A calorimeter measures the heat of a reaction directly. If the reaction can be run reversibly in an electric cell, a voltmeter and a thermometer can do the same job. The voltage gives the change in Gibbs energy, and its variation with temperature supplies the rest. The step from one to the other can be made with a ruler, shown here on oxygen gas, calculated as an ideal gas of O₂ molecules. $\Delta\mu_O$ is the Gibbs energy per atom and $h$ the enthalpy, both counted from the molecule at 0 K.

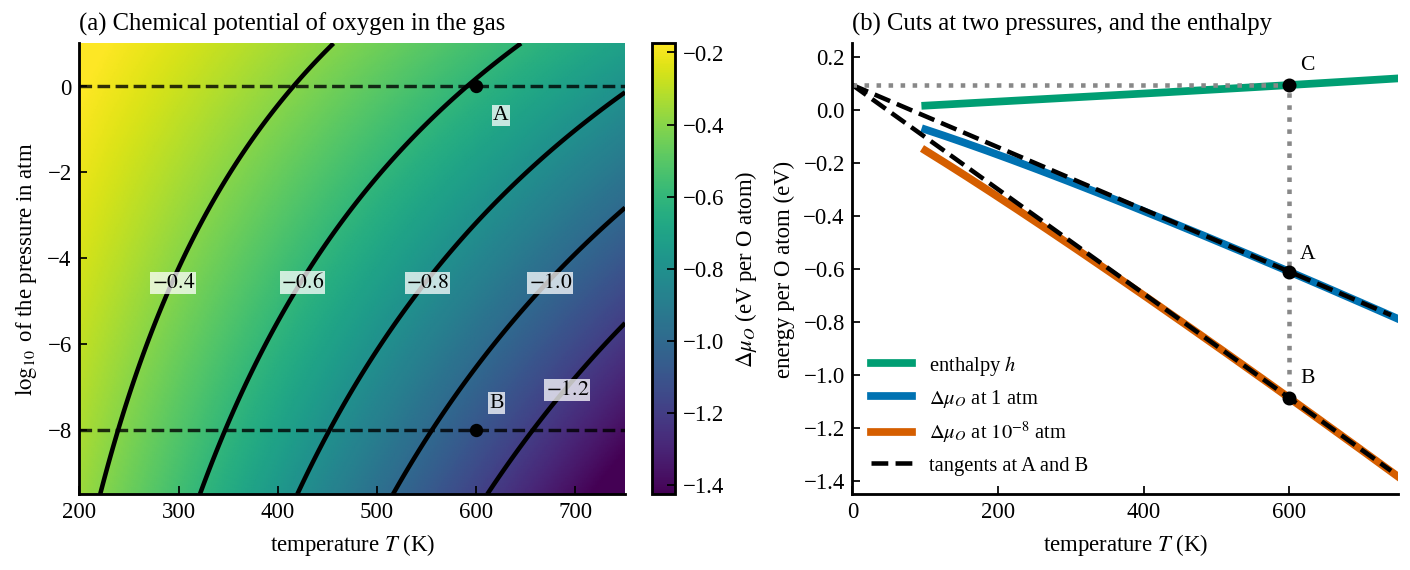

In panel (b), follow the dashed tangents from A and B back to $T=0$. They meet, and the dotted line from the meeting point leads across to C, the enthalpy at 600 K.

This works because $\Delta\mu_O = h - Ts$, and the tangent's slope is $-s$, the entropy with a minus sign. Going back 600 K along it restores exactly $Ts$: a climb of about 0.7 eV from A, but 1.2 eV from B. The thinner gas has more entropy, yet the same enthalpy.

For the cell, plot the reaction's Gibbs energy, $-nFE$ ($n$ moles of electrons, Faraday constant $F$, voltage $E$), against temperature. The tangent's height at $T=0$ is then the heat of reaction at the temperature where the tangent touches.